# Self-limiting displacement thickness from pore closure

## The model

**Student:** MoF₆ flows over polysilicon, molybdenum grows, and then the growth stops by itself. I'm told the pores close. I don't see why that gives a stop. If the rate falls as the pores shrink, shouldn't the last bit take forever?

**Lecturer:** That depends on one exponent, so let us set up the model first. We take the displacement reaction to be

$$2\,\mathrm{MoF_6}+3\,\mathrm{Si}\rightarrow 2\,\mathrm{Mo}+3\,\mathrm{SiF_4},$$

and we let no other reaction deposit molybdenum. Silicon is the reducing agent, so the gas has to reach silicon, and it does so through open pores in the metal. Let $X$ be the volume of molybdenum per unit area of wafer, which is the mean film thickness. Let $\varphi$ be the open fraction, equal to 1 on bare silicon. The growth rate is $k$ times the open fraction:

$$\frac{dX}{dt}=k\,\varphi,\qquad \varphi=\left(1-\frac{X}{X_m}\right)^n,\qquad X(0)=0 .$$

Here $k>0$ is the rate on bare silicon, $X_m>0$ is the thickness at which the pores are closed, and $n>0$ describes how closure proceeds with thickness. All three are constant during the run.

**Student:** So the bracket is the open fraction?

**Lecturer:** The bracket raised to the power $n$ is. The bracket itself is the relative gap,

$$u=1-\frac{X}{X_m},$$

the share of the final thickness still missing. For our film we take $n=1/2$, so $\varphi=\sqrt u$. When a quarter of the thickness is missing, half of the area is still open.

**Student:** And what do you claim?

**Lecturer:** With $t_0=X_m/k$, three things:

- For $0<n<1$, growth stops at the finite time $t_c=t_0/(1-n)=X_m/[k(1-n)]$.
- For $n=1$, the gap falls as $e^{-t/t_0}$ and $X$ approaches $X_m$ exponentially.
- For $n>1$, the gap $X_m-X$ falls at late times as $t^{-1/(n-1)}$.

In terms of the gap, the law to be solved is

$$\frac{du}{dt}=-\frac{u^n}{t_0},\qquad u(0)=1 .$$

I'll derive the claims twice. The first route integrates this equation. The second compares a partly closed film with a fresh one.

## First route: integrate the time per slice of thickness

**Lecturer:** While $u>0$, we can divide by $u^n$. The time spent while the gap shrinks by a small amount $-du$ is

$$dt=-t_0\,u^{-n}\,du .$$

Let $T(g)$ be the time at which the gap reaches the value $g$, with $0<g\le 1$. Adding the slices from $u=1$ down to $u=g$ gives

$$T(g)=t_0\int_g^1 s^{-n}\,ds .$$

**Student:** The integrand blows up at $s=0$. That's my objection in symbols: the last slices take forever.

**Lecturer:** The time per unit of gap does grow without bound. The question is whether the area under the curve does too. For $n\ne 1$ the antiderivative is $s^{1-n}/(1-n)$, so

$$T(g)=t_0\,\frac{1-g^{1-n}}{1-n}\qquad(n\neq 1),$$

and for $n=1$ it is $\ln s$, so

$$T(g)=-t_0\ln g\qquad(n=1).$$

Now let $g$ go to zero. If $0<n<1$, the exponent $1-n$ is positive, $g^{1-n}\to 0$, and

$$t_c=\lim_{g\to 0}T(g)=\frac{t_0}{1-n}=\frac{X_m}{k(1-n)} .$$

The integrand is unbounded, but its area is finite.

**Student:** And for the other exponents the area diverges?

**Lecturer:** Yes. For $n=1$, $-\ln g$ grows without bound, so no finite time closes the film. Solving for the gap at time $t$ gives

$$u=e^{-t/t_0},\qquad X=X_m\left(1-e^{-t/t_0}\right).$$

For $n>1$, write the exponent as $-(n-1)$. Then

$$\frac{t}{t_0}=\frac{u^{-(n-1)}-1}{n-1},\qquad u=\left[1+(n-1)\frac{t}{t_0}\right]^{-1/(n-1)} .$$

Since $t/t_0$ grows without bound, the 1 in the bracket drops out of the leading behaviour:

$$X_m-X\;\sim\;X_m\left[(n-1)\frac{t}{t_0}\right]^{-1/(n-1)}\qquad(t\to\infty),$$

where $\sim$ means that the ratio of the two sides tends to 1. That is the power law $t^{-1/(n-1)}$.

**Student:** Give me the case we care about, without the general exponent.

**Lecturer:** With $n=1/2$, the relation $t=2t_0(1-\sqrt u)$ gives, up to closure,

$$\varphi=\sqrt u=1-\frac{t}{2t_0},\qquad X=X_m\left[1-\left(1-\frac{t}{2t_0}\right)^2\right]=kt-\frac{k^2t^2}{4X_m},$$

and $t_c=2t_0=2X_m/k$. The open fraction falls along a straight line in time. You can confirm that from the rate law with the chain rule:

$$\frac{d\varphi}{dt}=\frac{d\varphi}{dX}\frac{dX}{dt}=-\frac{1}{2X_m\varphi}\,k\varphi=-\frac{k}{2X_m}.$$

As the pores shrink, each nanometre of metal closes more area, but the metal arrives more slowly. For $n=1/2$ the two factors of $\varphi$ cancel. A quantity that falls from 1 at a constant rate reaches zero at a finite time.

**Student:** But your parabola turns over. At $t=4t_0$ it gives $X=0$. Does the molybdenum dissolve?

**Lecturer:** No. The parabola came from squaring $\sqrt u=1-t/(2t_0)$. The left side cannot be negative, so the formula ends at $t=2t_0$. From then on we return to the rate law. There $u=0$, and the law never lets $u$ increase. Since $u$ cannot become negative either, it stays at zero:

$$X=X_m\qquad\text{for }t\ge t_c .$$

The same argument fixes the continuation for every $n$ between 0 and 1.

## Second route: a partly closed film is a rescaled fresh film

**Student:** I accept the integral. But an integral with an infinite integrand makes me uneasy. Is there a way to see the finite time without it?

**Lecturer:** Yes, by scaling. Forget the formulas for $T(g)$ and keep its meaning: the time in which a fresh film brings its gap from 1 down to $g$.

**Student:** How do you know the gap gets to $g$ at all?

**Lecturer:** While the gap lies between $g$ and 1, the growth rate lies between $kg^n$ and $k$. The thickness to be grown is $(1-g)X_m$. Dividing by the larger and the smaller rate gives

$$(1-g)\,t_0\;\le\;T(g)\;\le\;(1-g)\,t_0\,g^{-n}.$$

So the gap reaches $g$ at a finite time for every $g>0$. Since the film keeps growing while $u>0$, it passes each value once.

Now interrupt the run when the gap is $a$, and call that gap the new unit: $u=a\,v$, so $v$ starts at 1. Put this into the rate law:

$$a\frac{dv}{dt}=-\frac{a^n v^n}{t_0}\quad\Longrightarrow\quad\frac{dv}{dt}=-\frac{v^n}{a^{1-n}t_0}.$$

This is the law of a fresh film, with $t_0$ replaced by $a^{1-n}t_0$.

**Student:** Where does that factor come from physically?

**Lecturer:** The restarted film has the thickness $aX_m$ left to grow, and it starts at the rate $ka^n$. Its characteristic time is the quotient, $aX_m/(ka^n)=a^{1-n}t_0$. For $n<1$, the distance left shrinks faster than the speed, so the clock of the restarted film runs faster.

To bring $v$ from 1 down to $b$ therefore takes $a^{1-n}T(b)$. At that moment $u=ab$. So the total time is

$$T(ab)=T(a)+a^{1-n}\,T(b).$$

**Student:** That's one equation for an unknown function. You still need to solve it.

**Lecturer:** Swap the order. Go to $b$ first and shrink by $a$ afterwards. The end point is the same, so

$$T(ab)=T(b)+b^{1-n}\,T(a).$$

Equate the right-hand sides and collect terms:

$$T(a)\left(1-b^{1-n}\right)=T(b)\left(1-a^{1-n}\right).$$

Take $n\neq 1$ and hold $b$ fixed at some value between 0 and 1. Then

$$T(a)=C\left(1-a^{1-n}\right),\qquad C=\frac{T(b)}{1-b^{1-n}} .$$

The shape of the whole curve follows from the fact that the order of the two stages does not matter.

**Student:** And $C$? I won't let you borrow it from the first route.

**Lecturer:** The bounds supply it. Divide them by $1-g$ and let $g\to1$. Both ends go to $t_0$, so $T(g)/(1-g)\to t_0$. That is the statement that a fresh film starts at rate $k$. From the formula,

$$\lim_{g\to1}\frac{C(1-g^{1-n})}{1-g}=C(1-n).$$

Hence $C=t_0/(1-n)$, for $n$ below and above 1.

For $0<n<1$, letting $a\to0$ leaves $T\to C$, so the film closes at $t_c=X_m/[k(1-n)]$. For $n>1$, $C$ is negative and so is $1-a^{1-n}$. With $t=T(u)$,

$$t=\frac{t_0}{n-1}\left(u^{-(n-1)}-1\right),$$

which grows without bound as $u\to0$. At late times $u^{-(n-1)}\sim(n-1)t/t_0$, and the gap falls as $t^{-1/(n-1)}$.

**Student:** At $n=1$ your swap collapses to $0=0$.

**Lecturer:** It does, so we use the composition rule itself, which is then $T(ab)=T(a)+T(b)$. Split the way from 1 to $g$ into $m$ stages, each shrinking the gap by the factor $g^{1/m}$. All stages take the same time, so

$$T(g)=m\,T\!\left(g^{1/m}\right).$$

As $m\to\infty$, the factor $g^{1/m}$ tends to 1, where $T(g^{1/m})/(1-g^{1/m})\to t_0$. Also $m(1-g^{1/m})\to-\ln g$. The product of the two limits is

$$T(g)=-t_0\ln g,\qquad u=e^{-t/t_0}.$$

**Student:** Then show me my "last bit takes forever" in this language.

**Lecturer:** Count halvings of the gap. The first takes $T(1/2)$. By the scaling rule, each later one takes $(1/2)^{1-n}$ times as long as the one before.

- For $n=1$ the factor is 1. Infinitely many equal times have no finite sum.
- For $n>1$ the factor exceeds 1, and each halving takes longer than the last.
- For $n=1/2$ the factor is $1/\sqrt2$, and the times form a convergent geometric series.

In the last case $T(1/2)=2t_0(1-1/\sqrt2)$, so the sum is

$$\frac{T(1/2)}{1-1/\sqrt2}=2t_0=t_c .$$

There are infinitely many halvings in a finite time. Your objection counted the halvings; the clock adds their durations.

## Numbers for a model film

**Student:** Put numbers on it.

**Lecturer:** We assume $k=$ 0.5 nm/s and $X_m=$ 20 nm. These are parameters of a model film, so what follows belongs to the model. Then $t_0=$ 40 s, and with $n=1/2$ the film closes at $t_c=$ 80 s.

Suppose the gas is on for 30 s. The open fraction has dropped to 0.625, and the film is 12.2 nm thick. The scaling rule gives the time still needed as $\sqrt u\,t_c=$ 50 s, which is $t_c$ minus the time already spent.

**Student:** How much does the exponent matter if I keep $k$ and $X_m$ fixed?

**Lecturer:** Here are the times at which the relative gap reaches two chosen values, and the time of closure:

| $n$ | $u=$ 0.1 | $u=$ 0.01 | $u=0$ |
|---|---|---|---|
| 1/2 | 54.7 s | 72 s | 80 s |
| 1 | 92.1 s | 184 s | no finite time |
| 2 | 360 s | 3960 s | no finite time |

All three films start at the same rate and head for the same thickness. They differ in how much area stays open at a given gap: since $u<1$ during growth, a smaller $n$ gives a larger $u^n$.

Only the curve for $n=1/2$ reaches $X_m$: it arrives there at $t_c$ and stays flat, while the curves for $n=1$ and $n=2$ are still rising below that line. Plotted is the thickness $X$ against time for the three exponents, with $k=$ 0.5 nm/s and $X_m=$ 20 nm held fixed.

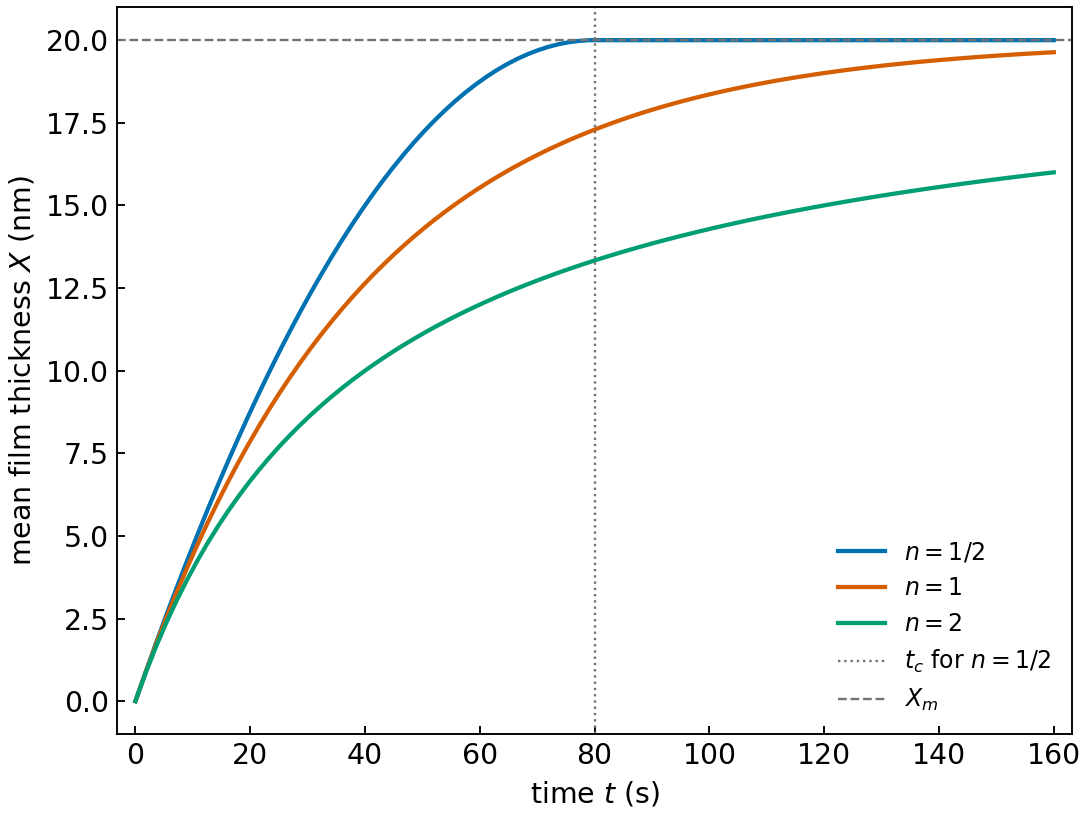

**Student:** If I find a film at $X_m$, can I work out when it closed?

**Lecturer:** For $n<1$, no. Start two identical films at different moments and wait until both have closed. Both have $X=X_m$, and the model keeps no other record. For $n\ge1$ the gap is positive at every finite time, and $T(u)$ returns the time since the start.

## What each route assumes

**Student:** If both routes give the same formulas, why keep both?

**Lecturer:** Because they lean on different premises. The shared ones come first:

- Growth needs silicon, and the rate is $k$ times the open fraction.
- The open fraction depends on the thickness alone, as $u^n$ with $n>0$.
- The run starts on bare silicon, with $X=0$.
- $k$, $X_m$ and $n$ are constant, and $u$ cannot be negative.

**Student:** Which of these does the integral really need?

**Lecturer:** It needs the rate to separate into a factor for time and a factor for thickness. The power law enters when we evaluate the integral. For another open fraction $\varphi(X)$ that is continuous and positive below $X_m$, the same step gives

$$t=\int_0^{X}\frac{dX'}{k\,\varphi(X')} .$$

Take $\varphi=1-(X/X_m)^2$. The integral gives $t=t_0\,\mathrm{artanh}(X/X_m)$, which diverges at $X_m$, so that film does not close at a finite time.

**Student:** And scaling can't do that one?

**Lecturer:** Not as we used it. In terms of the gap, this open fraction is $2u-u^2$. Setting $u=av$ gives $2av-a^2v^2$, which is not a constant times $2v-v^2$. The restarted film is no longer a copy of a fresh one. The second route needs the power law from its first step.

**Student:** What about a rate that drifts because the MoF₆ supply runs down?

**Lecturer:** The first route takes it in its stride. With $k(t)$ in place of $k$, dividing by $u^n$ leaves $k(t)\,dt$ on the time side, and $kt$ becomes

$$K(t)=\int_0^t k(t')\,dt' .$$

For $0<n<1$, closure now requires $K=X_m/(1-n)$, which is $2X_m$ for our film. The second route, as written, breaks down: a film restarted later meets a different $k$, so swapping the two stages changes their durations.

**Student:** So a film could stop growing without closing?

**Lecturer:** Yes. Let the rate decay as $k(t)=k\,e^{-t/\tau}$, with an assumed $\tau=$ 60 s. Then $K$ approaches $k\tau=$ 30 nm, while closure needs $2X_m=$ 40 nm. The supply ends first. The open fraction levels off at

$$\varphi_\infty=1-\frac{k\tau}{2X_m},$$

which is 0.250, and the thickness approaches 18.8 nm instead of $X_m$.

**Student:** Then a thickness that levels off doesn't prove that the pores closed.

**Lecturer:** In this model it does not. Restore the supply to tell the two apart. A film with $\varphi_\infty>0$ resumes growth at $k\varphi_\infty$, and a closed film stays at $X_m$.

**Student:** And what does the second route offer in return?

**Lecturer:** It needs no antiderivative. Given the power law and a constant $k$, it uses the initial rate, bounds on the travel time and the freedom to swap two stages. It also names the reason for the three cases: the characteristic time of the remaining film is $a^{1-n}t_0$. As the gap $a$ closes, that time shrinks to zero for $n<1$, stays fixed for $n=1$, and grows without bound for $n>1$.